# A row of titanium nitride crosses silicon

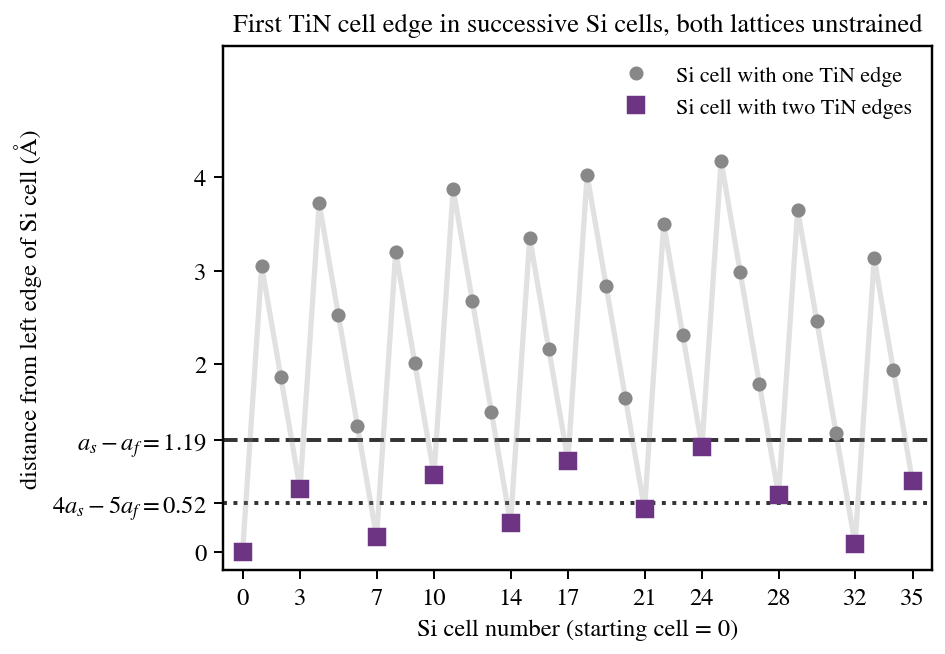

A row of TiN cells grows from left to right over a Si(001) surface, along a cube axis shared by both crystals. Its first cell starts flush with the left edge of Si cell 0. The plot is pure geometry: both lattices are rigid and keep their own lattice constants, $a_f$ for the TiN film and $a_s$ for the Si substrate. Each symbol shows where the first TiN left edge falls within a Si cell.

## Exercise

1. Find $a_f$ and $a_s$ from the labels of the two horizontal lines.
2. Follow the row from square to square and write down how many Si cells each step covers. The steps keep a rhythm that breaks once. Where does it break, and what about the heights of the squares makes it break there?
3. Twice after the start, a TiN edge comes within 0.1 Å of a Si cell edge. Find both places. By counting symbols, determine how many TiN cells lie before each. What uniform strain would make the row exactly flush there? Compare with the strain needed to do the same at the first square after the start.

## Solution

**1. Lattice constants.** The dashed line gives $a_s=a_f+1.19$ Å. Inserting this into the dotted line's label:

$$4(a_f+1.19)-5a_f=0.52 \quad\Rightarrow\quad a_f=4.76-0.52=4.24\ \text{Å},$$

and so $a_s=5.43$ Å.

**2. The rhythm.** The steps are 3, 4, 3, 4, 3, 4, 3, 4, **4**, 3. The break is the second of two successive fours, from cell 28 to cell 32.

To see why, let a square have height $p$. A Si cell holds a second TiN edge only if its first edge lies below $a_s-a_f$, the dashed line. Three Si cells further on, four TiN cells have been laid, and the first edge sits at

$$p+4a_f-3a_s=p+0.67\ \text{Å}.$$

This is below 1.19 Å only if $p<0.52$ Å, which is the dotted line. That line therefore acts as a switch: from a square below it the row takes a step of three, from a square above it a step of four.

A step of three raises the height by 0.67 Å, and a step of four lowers it by 0.52 Å. Each pair leaves the row 0.15 Å higher. Follow the squares at cells 0, 7, 14, 21 and 28: they climb evenly, and between the last two they cross the dotted line. At cell 28, where a three was due, the row must take another four. That extra step drops it almost to zero.

**3. Nearly flush.** A TiN edge can land just past a Si edge or just short of it. The first case is the lowest symbol, at cell 32. The second hides behind the highest symbol, at cell 25: it stands almost $a_f$ above zero, so the TiN edge before it lies just short of cell 25.

Cells 0 to 31 hold one TiN edge each, and their nine squares add one more each: $32+9=41$ TiN cells lie before the edge in cell 32. Cells 0 to 24 hold $25+8=33$ edges. The last of these is the nearly flush one, so 32 TiN cells lie before it. The strains are

$$\frac{25\times5.43}{32\times4.24}-1=\frac{135.75}{135.68}-1=+0.05\%,$$

$$\frac{32\times5.43}{41\times4.24}-1=\frac{173.76}{173.84}-1=-0.05\%,$$

a slight stretch and a slight compression. At the first square after the start, four TiN cells lie on three Si cells, and the strain would be

$$\frac{3\times5.43}{4\times4.24}-1=\frac{16.29}{16.96}-1=-3.95\%.$$

Waiting for either better match lowers the required strain roughly 80-fold with these constants.

The exact factor deserves little trust. An error of 0.005 Å in $a_f$ alone, the size of its rounding, shifts the end of 32 or 41 cells by about 0.2 Å. This exceeds the gaps of 0.07 and 0.08 Å, so even the signs of the small strains are uncertain. The large compression at cell 3 is not in doubt.

A small uniform strain also leaves the cells in between out of register: on the way to either match, the symbols wander over most of the width of a Si cell. What that costs in bonding energy, and whether a real film would strain locally to reduce it, takes more than geometry to decide.